# Variational eigenchannel R-matrix and quantum defects of a two-valley donor

A donor electron sees a complicated potential in the central cell and a Coulomb potential outside it. The eigenchannel R-matrix method solves the inner region in a finite basis. It passes the result outward as a logarithmic derivative $b$, and Coulomb functions convert $b$ into a quantum defect $\mu$. Two derivations follow a statement of the result, and a model donor with two coupled valleys supplies numbers.

## Conventions

Lengths are in effective Bohr radii $a^*$ and energies in effective Hartrees $E^*$, so that $\hbar$, the effective mass and the screened Coulomb strength equal 1. There are $M$ channels. The column $\psi(r)$ holds their real reduced radial functions, meaning $r$ times the radial functions, and $\psi(0)=0$. The radial Hamiltonian is

$$H=-\tfrac12\frac{d^2}{dr^2}+V(r),$$

where $V$ is a real symmetric matrix containing channel thresholds, centrifugal terms and interactions. For $r>r_0$, $V$ is diagonal, with Coulomb attraction $-1/r$ in each channel. The box is $0\le r\le r_0$, and a prime means $d/dr$.

An eigenchannel is a solution with one common logarithmic derivative at the surface:

$$\psi'(r_0)=-b\,\psi(r_0).$$

Because $\psi$ is reduced, the unreduced wave function has $-\partial\ln\Psi/\partial r=b+1/r_0$ there.

The Bloch operator is $L=\tfrac12\delta(r-r_0)\,d/dr$, with the full weight of the delta function counted inside the box. For functions that vanish at the origin fast enough for the integrals to converge and the boundary term there to vanish, integration by parts gives

$$a(\chi,\psi)\equiv\int_0^{r_0}\chi^T2(E-H-L)\psi\,dr=\int_0^{r_0}\left[2\chi^T(E-V)\psi-\chi'^T\psi'\right]dr. \tag{1}$$

The right side is symmetric in $\chi$ and $\psi$.

Take $N$ linearly independent basis columns $\varphi_k$ and write $\tilde\psi=\sum_k c_k\varphi_k$. Let row $k$ of the $N\times M$ matrix $s$ be $\varphi_k(r_0)^T$. With overlap matrix $O$, and with $H$ and $L$ now also denoting their matrices,

$$\Gamma=2(EO-H-L),\qquad \Gamma_{kl}=a(\varphi_k,\varphi_l),\qquad \Lambda=ss^T.$$

Outside the box, each channel has two real solutions $f_i,g_i$ with $f_ig_i'-f_i'g_i=2/\pi$. The function $f_i$ is the Coulomb solution regular at the origin. Above threshold, $g_i$ is fixed by the asymptotic forms $f_i\to\sqrt{2/\pi k_i}\sin\theta_i$ and $g_i\to-\sqrt{2/\pi k_i}\cos\theta_i$, where $k_i$ is the channel wave number and $\theta_i$ the Coulomb phase. At threshold the limit of this pair is used. Below threshold, any fixed real pair with the stated Wronskian defines the matching matrix. The diagonal matrices $F,G,F',G'$ hold the values and derivatives at $r_0$.

## The result

The box problem is

$$\Gamma c=b\,\Lambda c. \tag{2}$$

For one channel, matching to $\psi=f\cos\pi\mu-g\sin\pi\mu$ gives

$$\tan\pi\mu=\frac{f'+bf}{g'+bg}. \tag{3}$$

For several channels, let $B$ be the symmetric matrix with $\psi'(r_0)=-B\psi(r_0)$. A set of outer solutions $F-GK$ then has

$$K=(G'+BG)^{-1}(F'+BF),\qquad K=U\tan(\pi\mu)\,U^T, \tag{4}$$

where $\mu$ is the diagonal matrix of eigenchannel quantum defects and $U$ is orthogonal. If all channels share the same $f$ and $g$, equation (3) holds separately for each eigenvalue of $B$. The errors of $B$, $K$ and $\mu$ are of second order in the error of the trial function.

## Derivation 1: a stationary quotient

**Step 1: build the functional.** Let $\psi$ be an eigenchannel solution. Since $(E-H)\psi=0$ inside the box, the Bloch term alone survives in the first form of (1):

$$a(\chi,\psi)=-\chi(r_0)^T\psi'(r_0)=b\,\chi(r_0)^T\psi(r_0). \tag{5}$$

Setting $\chi=\psi$ suggests the quotient

$$b[\psi]=\frac{a(\psi,\psi)}{\psi(r_0)^T\psi(r_0)}. \tag{6}$$

**Step 2: prove that it is stationary.** Insert $\psi+\delta$. The terms linear in $\delta$ are $2[a(\delta,\psi)-b\,\delta(r_0)^T\psi(r_0)]$, which vanish by (5). What remains is

$$b[\psi+\delta]-b=\frac{a(\delta,\delta)-b\,\delta(r_0)^T\delta(r_0)}{|\psi(r_0)+\delta(r_0)|^2}. \tag{7}$$

The numerator is quadratic in $\delta$. Conversely, stationarity for every $\delta$ requires

$$\int_0^{r_0}\delta^T2(E-H)\psi\,dr-\delta(r_0)^T[\psi'(r_0)+b\psi(r_0)]=0.$$

Variations that vanish at the surface give the Schrödinger equation. The remaining variations give the boundary condition. The functional therefore encodes both.

**Step 3: restrict it to the basis.** The quotient becomes $b=c^T\Gamma c/(c^T\Lambda c)$. Setting its derivative with respect to $c$ to zero gives $\Gamma c=b\Lambda c$, which is (2).

The matrix $\Lambda$ has rank at most $M$. Let $v=s^Tc$ be the surface amplitude and $S=s^T\Gamma^{-1}s$. If $\Gamma$ and $S$ are invertible, (2) gives $c=b\,\Gamma^{-1}sv$. Multiplication by $s^T$ then gives

$$v=b\,Sv,\qquad\text{so}\qquad \tilde B v=bv,\quad \tilde B=S^{-1}. \tag{8}$$

There are $M$ finite eigenvalues counted with multiplicity. They are real because $S$ is real and symmetric.

**Step 4: control the whole matrix.** Matching several channels uses the eigenvectors of $B$ as well as its eigenvalues. Hold the surface amplitude at a chosen $v$ and make $c^T\Gamma c$ stationary under $s^Tc=v$. A column of multipliers $\lambda$ gives $\Gamma c=s\lambda$, hence $\lambda=\tilde Bv$, and the stationary value is $v^T\tilde Bv$.

The solution $\psi$ with the same surface amplitude has $a(\psi,\psi)=-v^T\psi'(r_0)=v^TBv$. Let $\delta=\tilde\psi-\psi$, so $\delta(r_0)=0$. The linear term is $2a(\delta,\psi)=-2\delta(r_0)^T\psi'(r_0)=0$, and

$$v^T(\tilde B-B)v=a(\delta,\delta). \tag{9}$$

Symmetry of $a$ makes $B$ symmetric, so these quadratic forms determine every matrix element. Each element of $\tilde B-B$ is of second order.

**Step 5: match value and slope.** Place independent outer solutions in the columns of $F-GK$. Their slopes are $F'-G'K$. The condition at $r_0$ is

$$F'-G'K=-B(F-GK),$$

and collecting $K$ gives (4). For one channel $K=\tan\pi\mu$, which is (3).

The map from $B$ to $K$ is differentiable where $G'+BG$ is invertible, so $K$ inherits the second-order error. Its eigenvalues do too, since Weyl's inequality bounds their shifts by the norm of the change in the symmetric matrix $K$. For one channel, differentiating (3) and using the Wronskian gives

$$\frac{d\mu}{db}=\frac{2/\pi^2}{(f'+bf)^2+(g'+bg)^2}>0. \tag{10}$$

## Derivation 2: a surface source and its resolvent

This route forms no quotient. It prescribes the surface slope, treats it as a source, and computes the response.

**Step 1: turn the slope into a source.** Add $L\psi$ to both sides of $(H-E)\psi=0$:

$$(H+L-E)\psi=L\psi. \tag{11}$$

The right side depends on the slope $p=\psi'(r_0)$. Project (11) onto every basis function and multiply by $-2$:

$$\Gamma c=-s\,p. \tag{12}$$

**Step 2: invert with eigenstates.** By (1), the matrix of $H+L$ is symmetric. Solve $(H+L)y_k=\varepsilon_kOy_k$ with $y_k^TOy_l=\delta_{kl}$. In this basis $\Gamma$ is diagonal with entries $2(E-\varepsilon_k)$. With $\gamma_k=s^Ty_k$, the surface amplitude is

$$v=s^Tc=\tilde R\,p,\qquad \tilde R=-s^T\Gamma^{-1}s=\sum_{k=1}^{N}\frac{\gamma_k\gamma_k^T}{2(\varepsilon_k-E)}. \tag{13}$$

This is the R-matrix, which converts slope into amplitude.

**Step 3: select the eigenchannels.** An eigenchannel has $p=-bv$. Equation (12) becomes $\Gamma c=b\,sv=b\,ss^Tc=b\Lambda c$, which is (2). Equivalently, $\tilde Rv=-v/b$ for nonzero $b$.

**Step 4: find the error by orthogonality.** Let $\psi^j$ be the solution with unit slope in channel $j$ and zero slope in the others. Let $\tilde\psi^j$ be its basis approximation from (12), and let $e^j=\tilde\psi^j-\psi^j$. Multiplying (11) by a test function gives

$$a(\chi,\psi^j)=-\chi_j(r_0) \tag{14}$$

for every admissible $\chi$. By (12), $\tilde\psi^j$ obeys the same relation for every $\chi$ in the basis space. Subtraction gives $a(\chi,e^j)=0$ for those $\chi$. Since $R_{ij}=\psi^j_i(r_0)$,

$$\tilde R_{ij}-R_{ij}=e^j_i(r_0)=-a(e^j,\psi^i)=-a(\tilde\psi^i-e^i,e^j)=a(e^i,e^j). \tag{15}$$

The last step uses the fact that $\tilde\psi^i$ lies in the basis space. The error is a product of two trial-function errors.

**Step 5: match with Wronskians.** Write the outer solutions as $FA-GC$. Wronskians with $g_i$ and $f_i$ isolate $A$ and $C$ row by row. For unit slopes the amplitude matrix is $R$, so

$$\tfrac{2}{\pi}A=G'R-G,\qquad \tfrac{2}{\pi}C=F'R-F.$$

Multiplying the solutions from the right by $A^{-1}$ produces the standard form $F-GK$ with

$$K=CA^{-1}=(F'R-F)(G'R-G)^{-1}. \tag{16}$$

For one channel, $R=-1/b$ turns (16) into (3). For several channels, $R=-B^{-1}$ turns (16) into the transpose of the first expression in (4). Both expressions describe the same outer solutions, so they are equal and $K$ is symmetric. Since $K$ is differentiable in $R$ where $G'R-G$ is invertible, (15) gives a second-order error in $K$. Weyl's inequality carries it to the eigenvalues of $K$, and the arctangent carries it to $\mu$ on a continuous branch.

## Worked example: two coupled valleys

Consider a model donor with two equivalent valleys and an isotropic effective mass in each. The assumed effective mass is 0.25 electron masses and the assumed relative permittivity is 10. These give $a^*$ = 2.12 nm and $E^*$ = 68.0 meV.

Both envelope functions have $l=0$. The energy is at the common band edge, $E=0$. Outside the box both valleys see $-1/r$. Inside, the whole potential is replaced by

$$V=-\begin{pmatrix}D&w\\w&D\end{pmatrix}.$$

The assumed parameters are $r_0$ = 0.5 $a^*$, $D$ = 5 $E^*$ and $w$ = 1.5 $E^*$. In laboratory units the radius is 1.06 nm and the depth $D$ is 340 meV.

**Inner solution.** The sum and difference of the valley envelopes decouple. Their solutions are $\sin q_\pm r$, with

$$q_\pm=\sqrt{2(D\pm w)},\qquad b_\pm=-q_\pm\cot(q_\pm r_0).$$

The values are $b_+$ = 0.852 and $b_-$ = −0.670, in units of $1/a^*$.

**Outer solution.** At the band edge the Coulomb pair is

$$f=\sqrt{2r}\,J_1(\sqrt{8r}),\qquad g=\sqrt{2r}\,Y_1(\sqrt{8r}),$$

with slopes $f'=2J_0(\sqrt{8r})$ and $g'=2Y_0(\sqrt{8r})$. Both valleys share this pair, so (3) applies to each combination. On the principal branch of the arctangent, $\mu_+$ = 0.252 and $\mu_-$ = 0.0179. The deeper symmetric well has the larger quantum defect.

The two quantum defects coincide at $w=0$ and move apart as the valley coupling grows, $\mu_+$ upward and $\mu_-$ downward. The figure shows both against $w$ at the band edge, with $D$ = 5 $E^*$ and $r_0$ = 0.5 $a^*$ held fixed. The vertical line marks the model donor's coupling, $w$ = 1.5 $E^*$.

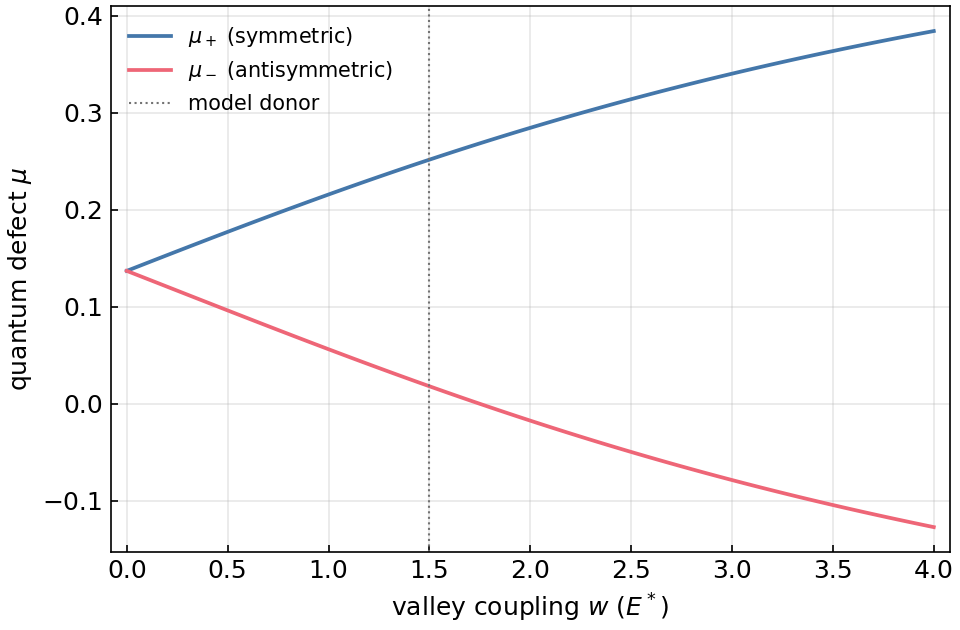

**Finite basis.** Use $\varphi_k=(r/r_0)^{2k-1}$ for $k=1,\ldots,N$ in the symmetric combination. Every basis function equals 1 at the surface, and (1) gives

$$\Gamma_{kl}=\frac{q_+^2r_0}{2k+2l-1}-\frac{(2k-1)(2l-1)}{(2k+2l-3)\,r_0}.$$

Equation (8) reduces to $\tilde b_+=1/\sum_{kl}(\Gamma^{-1})_{kl}$. The tilde marks basis results.

| $N$ | $\tilde b_+$ | $\tilde b_+-b_+$ | $\tilde\mu_+-\mu_+$ |
|---|---|---|---|
| 1 | 0.167 | −0.685 | −0.0934 |
| 2 | 0.847 | −0.00520 | −6.04 × 10⁻⁴ |
| 3 | 0.852 | −4.44 × 10⁻⁶ | −5.16 × 10⁻⁷ |

The sign of the error follows from (9). A function that vanishes at both ends of the box obeys $\int\delta'^2dr\ge(\pi/r_0)^2\int\delta^2dr$. Therefore

$$\tilde b_+-b_+=\int_0^{r_0}(q_+^2\delta^2-\delta'^2)\,dr\le\left(q_+^2-\frac{\pi^2}{r_0^2}\right)\int_0^{r_0}\delta^2dr.$$

Here $q_+r_0$ = 1.80, which is below $\pi$, so $\tilde b_+$ approaches $b_+$ from below. By (10), $\tilde\mu_+$ also approaches from below.

**Check by the second route.** The eigenfunctions of $H+L$ have zero slope at $r_0$. For the symmetric combination they are $\sqrt{2/r_0}\,\sin[(k+\tfrac12)\pi r/r_0]$ with $k=0,1,2,\ldots$. The complete sum corresponding to (13) is

$$R_+=r_0\sum_{k=0}^{\infty}\frac{2}{(k+\frac12)^2\pi^2-(q_+r_0)^2}=\frac{\tan(q_+r_0)}{q_+}=-\frac{1}{b_+}.$$

The resolvent and the direct inner solution give the same logarithmic derivative.

**From $\mu$ to the series.** Each decoupled combination has a short-range potential inside $r_0$ and a pure Coulomb tail outside. Under these conditions Seaton's theorem equates the threshold phase shift with $\pi$ times the series limit of the quantum defect, up to an integer in $\mu$. The levels are thus

$$E_n=-\frac{E^*}{2(n-\mu_n)^2},\qquad \mu_n\to\mu_\pm\quad(n\to\infty),$$

with the integer absorbed in the label $n$.

## What each route assumes

Both routes assume a real symmetric $V$, a diagonal outer problem with known $f_i,g_i$, and linearly independent basis functions that are regular at the origin. Both use an invertible $\Gamma$ to obtain the reduced surface matrix, which means that $E$ differs from every $\varepsilon_k$.

**Derivation 1** prescribes surface amplitudes. It assumes:

- $\psi(r_0)\ne0$ in the quotient (6);
- no nonzero inner solution with $\psi(r_0)=0$ at energy $E$, so that $B$ exists;
- a basis that can represent every surface amplitude, with $S$ invertible;
- an invertible $G'+BG$ when $K$ is formed.

**Derivation 2** prescribes surface slopes. It assumes:

- no nonzero inner solution with $\psi'(r_0)=0$ at energy $E$, so that $R$ exists;
- an invertible $G'R-G$ when $K$ is formed;
- an invertible $R$ when the answer is expressed through finite values of $b$.

The two sets differ at the nodes. An eigenchannel with zero surface amplitude has no finite $b$, but it gives $R$ a zero eigenvalue. An eigenchannel with zero surface slope has $b=0$, but it leaves $R$ undefined. Where both matrices exist, $R=-B^{-1}$ and the two routes give the same quantum defects.